1. What is unknown and what is held fixed

A powder pattern is recorded at points xᵢ of the scattering angle x = 2θ, spaced by a step h. The counts yᵢ are taken after removal of a known background. Two lines of the same Gaussian shape contribute, a distance δ apart, and the origin of x is put midway between them:

g(x) = exp(−x²/2σ²)/(σ√(2π)),  g₁(x) = g(x + δ/2),  g₂(x) = g(x − δ/2).

The width σ is the standard deviation; the full width at half maximum is W = 2σ√(2 ln 2). The fraction of line k that falls on point i is pₖᵢ = h gₖ(xᵢ), and the calculated pattern is

mᵢ = I₁p₁ᵢ + I₂p₂ᵢ.  (1)

Positions, width and background are held fixed, so the two intensities are the unknowns. We work in the limit of a fine step and a wide window, in which h Σᵢ becomes ∫dx over the whole axis. Then Σᵢ pₖᵢ = 1, and Iₖ is the total number of counts in line k. Write S = I₁ + I₂ and D = I₁ − I₂.

2. Why the Pawley covariance is an inverse matrix

Pawley extraction treats the intensities as free parameters of a least-squares fit. Suppose that yᵢ is the true pattern plus an error εᵢ, the errors being independent, of zero mean and of one variance s². The weights are then uniform, and the quantity to be minimised is χ² = Σᵢ (yᵢ − mᵢ)²/s². Setting both derivatives to zero gives the normal equations for the fitted values Îₖ:

Σₗ Nₖₗ Îₗ = Σᵢ pₖᵢ yᵢ/s²,  Nₖₗ = Σᵢ pₖᵢ pₗᵢ/s².  (2)

Insert yᵢ = Σₗ Iₗpₗᵢ + εᵢ, with Iₗ the true values. This leaves N(Î − I) = b, where bₖ = Σᵢ pₖᵢεᵢ/s². The vector b has zero mean, so the fit is unbiased provided N is invertible. Independence means ⟨εᵢεⱼ⟩ = s² for i = j and 0 otherwise, whence ⟨bₖbₗ⟩ = Nₖₗ. The covariance matrix of the fitted intensities is therefore

C = N⁻¹ N N⁻¹ = N⁻¹.  (3)

Because (1) is linear in the intensities, no expansion in the errors was needed, and C does not depend on the intensities.

3. Why the exponent contains 4σ²

The elements of N are overlap integrals, Nₖₗ = (h/s²) ∫gₖgₗ dx. In the product g₁g₂ the cross terms cancel, since (x + δ/2)² + (x − δ/2)² = 2x² + δ²/2. With ∫exp(−x²/σ²) dx = σ√π,

∫g₁g₂ dx = exp(−δ²/4σ²) · σ√π/(2πσ²) = ρ/(2σ√π),  ρ = exp(−δ²/4σ²).  (4)

The diagonal elements follow on putting δ = 0. Thus

N₁₁ = N₂₂ = 1/V₀,  N₁₂ = ρ/V₀,  V₀ = 2σ√π s²/h.

For an isolated line N is the single number 1/V₀, so V₀ is the variance of its fitted intensity.

4. Where the minus sign comes from

For δ ≠ 0 the determinant (1 − ρ²)/V₀² is positive. Inverting the 2 × 2 matrix gives

C₁₁ = C₂₂ = V₀/(1 − ρ²),  C₁₂ = −ρV₀/(1 − ρ²),

and the correlation coefficient is

C₁₂/√(C₁₁C₂₂) = −ρ.  (5)

The sign can be read from the first normal equation, which fixes the combination Î₁ + ρÎ₂: each count added to line 2 removes ρ counts from line 1.

5. The sum stays determined while the difference is lost

The variances of the fitted sum and difference are C₁₁ + C₂₂ ± 2C₁₂. Since 1 − ρ² = (1 − ρ)(1 + ρ),

var(Î₁ + Î₂) = 2V₀/(1 + ρ),  var(Î₁ − Î₂) = 2V₀/(1 − ρ).  (6)

Their covariance is C₁₁ − C₂₂ = 0. As the lines approach, the variance of the sum falls from 2V₀, that of two separate lines, to V₀, that of one. For the difference put v = δ²/4σ² and use 1 − exp(−v) = v(1 − v/2 + …):

2/(1 − ρ) = 8σ²/δ² + 1 + O(δ²/σ²).  (7)

At δ = 0 the matrix N is singular, with null vector (1, −1), and every division of the fitted sum gives the same χ².

The variances of the fitted difference, of one intensity and of the sum are plotted in units of V₀ against δ/σ, with the width, step and noise held fixed. As the lines approach, the first two grow without bound from their separated values 2V₀ and V₀, while that of the sum falls from 2V₀ to V₀. The two terms of (7) follow the variance of the difference closely at small separations and are only 5.2 percent too low at δ = 2σ.

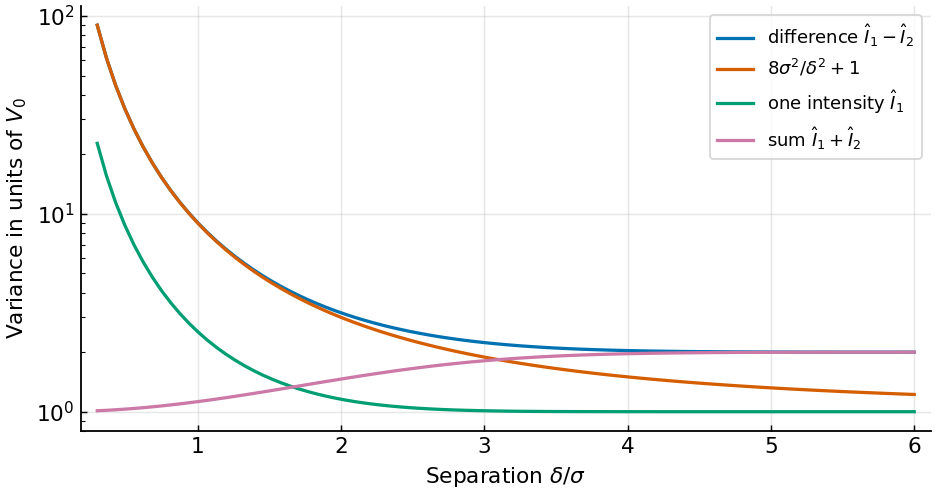

6. What the difference does to the pattern

In terms of S and D, expansion of (1) to first order in δ gives

m/h = S(g₁ + g₂)/2 + D(g₁ − g₂)/2 ≈ S g + (Dδ/2) g′.

To this order the doublet is a single line shifted by −Dδ/2S. A change of D then has the same effect as a common displacement of both lines, which is why known positions are a premise of (6). The even function g and the odd function g′ are orthogonal, so the variance of the fitted D is s² divided by h(δ²/4)∫g′² dx. With ∫g′² dx = 1/(4σ³√π) this is 8V₀σ²/δ², the leading term of (7) again.

7. Why a Pawley intensity can be negative

Nothing in (2) restricts the sign of Îₖ. If the errors are also Gaussian, Î₁ is Gaussian with mean I₁ and variance C₁₁, and the probability of a negative result is

P = ½ erfc(I₁/√(2C₁₁)).  (8)

As δ → 0, C₁₁ diverges and P tends to ½ for any true intensity.

8. What one Le Bail cycle preserves

Le Bail extraction shares each count among the lines in proportion to their current contributions to that point:

Iₖ(new) = Σᵢ yᵢ Iₖpₖᵢ/(Σⱼ Iⱼpⱼᵢ).  (9)

From here on the premises are yᵢ ≥ 0, a total Y = Σᵢ yᵢ > 0, and positive starting intensities. Every pₖᵢ is positive, so no term of (9) is negative and at least one is positive. By induction both intensities stay positive in every cycle. The argument needs yᵢ ≥ 0 and does not cover a pattern in which background subtraction has left negative entries.

The two shares of each point add to 1. Summing (9) over k therefore gives S(new) = Y: the sum is settled in the first cycle.

If δ = 0, then p₁ᵢ = p₂ᵢ, the profile cancels from each fraction, and Iₖ(new) = IₖY/S. Both intensities are multiplied by the same factor, so the starting ratio is conserved, whatever the data.

9. The iteration has one variable

Multiplying both intensities by a common factor leaves the right side of (9) unchanged, so the next cycle is determined by the fraction f = I₁/S. Define

qᵢ = yᵢ/Y,  dᵢ = p₁ᵢ − p₂ᵢ,  uᵢ(f) = f p₁ᵢ + (1 − f)p₂ᵢ,

so that Σᵢ qᵢ = Σᵢ uᵢ = 1 and Σᵢ dᵢ = 0. The update becomes fₙ₊₁ = F(fₙ), with

F(f) = Σᵢ qᵢ f p₁ᵢ/uᵢ,  F′(f) = Σᵢ qᵢ p₁ᵢp₂ᵢ/uᵢ² > 0.  (10)

Subtract f = Σᵢ qᵢ f and use p₁ᵢ − uᵢ = (1 − f)dᵢ. Since duᵢ/df = dᵢ, the result is

F(f) − f = f(1 − f) L′(f),  L(f) = Σᵢ qᵢ ln uᵢ(f).  (11)

Each cycle thus moves f in the direction in which L rises.

10. Why it converges, and to what

Let δ ≠ 0, and let some point with dᵢ ≠ 0 carry counts. Then L″ = −Σᵢ qᵢdᵢ²/uᵢ² is negative, and L′ has at most one zero in 0 < f < 1.

Suppose it has one, f*. For 0 < f < f*, equation (11) gives F(f) > f, and the positive slope in (10) gives F(f) < F(f*) = f*. The iterates rise and are bounded, so they converge. By continuity their limit is a fixed point, and (11) identifies it as f*. From above they fall to f* in the same way.

If L′ has no zero in the interval, it keeps one sign, and the iterates tend to 0 or to 1: an intensity that is positive in every cycle can have the limit zero. In each case the limit maximises L on 0 ≤ f ≤ 1 and does not depend on the start.

11. How the fixed point differs from the Pawley solution

For independent Poisson counts without background and with means mᵢ = Suᵢ, the log-likelihood is, apart from a constant,

Σᵢ (yᵢ ln mᵢ − mᵢ) = Y ln S − S + Y L(f).

Its maximum lies at S = Y and at the maximum of L. The Le Bail limit is therefore the Poisson maximum-likelihood estimate among non-negative intensities. At a fixed point with both intensities positive, (9) divided by Iₖ reads Σᵢ yᵢpₖᵢ/mᵢ = 1 = Σᵢ pₖᵢ, or

Σᵢ (yᵢ − mᵢ)pₖᵢ/mᵢ = 0.  (12)

These are the normal equations (2) with the weights 1/s² replaced by 1/mᵢ, taken at the solution. For noise-free data both sets are solved by the true intensities.

12. How long the start is remembered

Take noise-free data with true fraction φ, where 0 < φ < 1. Then qᵢ = uᵢ(φ) and L′(φ) = Σᵢ dᵢ = 0, so f* = φ. Differentiating (11) there shows that a small deviation fₙ − φ is multiplied in each cycle by

r = F′(φ) = 1 − φ(1 − φ)J,  J = −L″(φ) = ∫(g₁ − g₂)²/[φg₁ + (1 − φ)g₂] dx.  (13)

Since F′ and J are positive, 0 < r < 1, and the deviation decays by a factor e in τ = −1/ln r cycles.

For well-separated lines use (10), which gives r = ∫g₁g₂/[φg₁ + (1 − φ)g₂] dx. The denominator is at least 2√(φ(1 − φ)g₁g₂), by the inequality of the arithmetic and geometric means, and ∫√(g₁g₂) dx = √ρ by the algebra that gave (4). Hence r ≤ ½√(ρ/(φ(1 − φ))), and r vanishes with ρ.

For δ ≪ σ the numerator of J tends to δ²g′² and the denominator to g. With g′ = −xg/σ², this gives J ≈ (δ²/σ⁴)∫x²g dx = δ²/σ², and

τ ≈ σ²/[φ(1 − φ)δ²].  (14)

The factor σ²/δ² that inflates the Pawley variance in (7) here sets the number of cycles.

13. At given S and φ, slower convergence goes with larger scatter

Let the counts be Poisson variables with means Suᵢ(φ), and work to first order in their fluctuations Δyᵢ. The fixed point obeys Σᵢ yᵢdᵢ/uᵢ(f*) = 0. Expanding about the means and about φ gives

Σᵢ Δyᵢ dᵢ/uᵢ − SJ(f* − φ) = 0.

The Δyᵢ are independent with variances Suᵢ, so the first sum has variance S Σᵢ dᵢ²/uᵢ = SJ. With (13),

var f* = 1/(SJ) = φ(1 − φ)/[S(1 − r)].  (15)

Overlap multiplies the variance φ(1 − φ)/S of separated lines by 1/(1 − r). Both this factor and τ increase with r, so at given S and φ, the more slowly the iteration converges, the larger is the variance of the fraction to which it converges.

14. The 002/200 doublet of tetragonal BaTiO₃

The lattice constants at 300 K are a = 3.994 Å and c = 4.034 Å (compiled values, Wikipedia). Take monochromatic X-rays of wavelength λ = 1.54 Å and a step of 0.02° in 2θ. The plane spacings are c/2 and a/2, so Bragg's law gives sin θ = λ/c for 002 and sin θ = λ/a for 200. Line 1 (002) lies at 2θ = 44.885° and line 2 (200) at 45.359°, which makes δ = 0.474°.

The remaining parameters are assumed, and the results that rest on them belong to the model. Line 1 contains the two reflections (0, 0, ±2), and line 2 the four reflections (±2, 0, 0) and (0, ±2, 0); assuming equal intensity per reflection gives φ = 1/3. Assume S = 1500 counts and three widths W: 0.2° for the resolution of a laboratory diffractometer, and 0.5° and 1.0° for broadened lines. The Pawley rows use an assumed uniform noise s = 20 counts per point. The rows r and τ use noise-free data, and the last row uses Poisson noise without background. Standard deviations are written sd, those of intensities being in counts.

W (degrees) | 0.2 | 0.5 | 1.0
δ/σ | 5.59 | 2.23 | 1.12
Pawley correlation −ρ | −4.09 × 10⁻⁴ | −0.287 | −0.732
Pawley sd of Î₁ | 77.6 | 128 | 255
Pawley sd of Î₁ + Î₂ | 110 | 153 | 186
Pawley sd of Î₁ − Î₂ | 110 | 205 | 474
Le Bail factor r | 0.00844 | 0.393 | 0.771
Le Bail τ (cycles) | 0.209 | 1.07 | 3.84
Le Bail sd of f* | 0.012 | 0.016 | 0.025

At the narrowest width the two fitted intensities are nearly uncorrelated. At the broadest, 2/(1 − ρ) is 7.46, against 7.41 from the two terms of (7). The difference is then 2.54 times as uncertain as the sum, and by (8) a true 002 intensity of 500 counts is fitted as negative with a probability of 2.5 percent.

For the same broad lines and noise-free data, the Le Bail iteration (10) started from equal intensities gives f = 0.459, 0.429, 0.406, 0.388 and 0.375 in its first five cycles. The ratio of 002 to 200 then stands at 0.600, still above its fixed-point value of 1/2.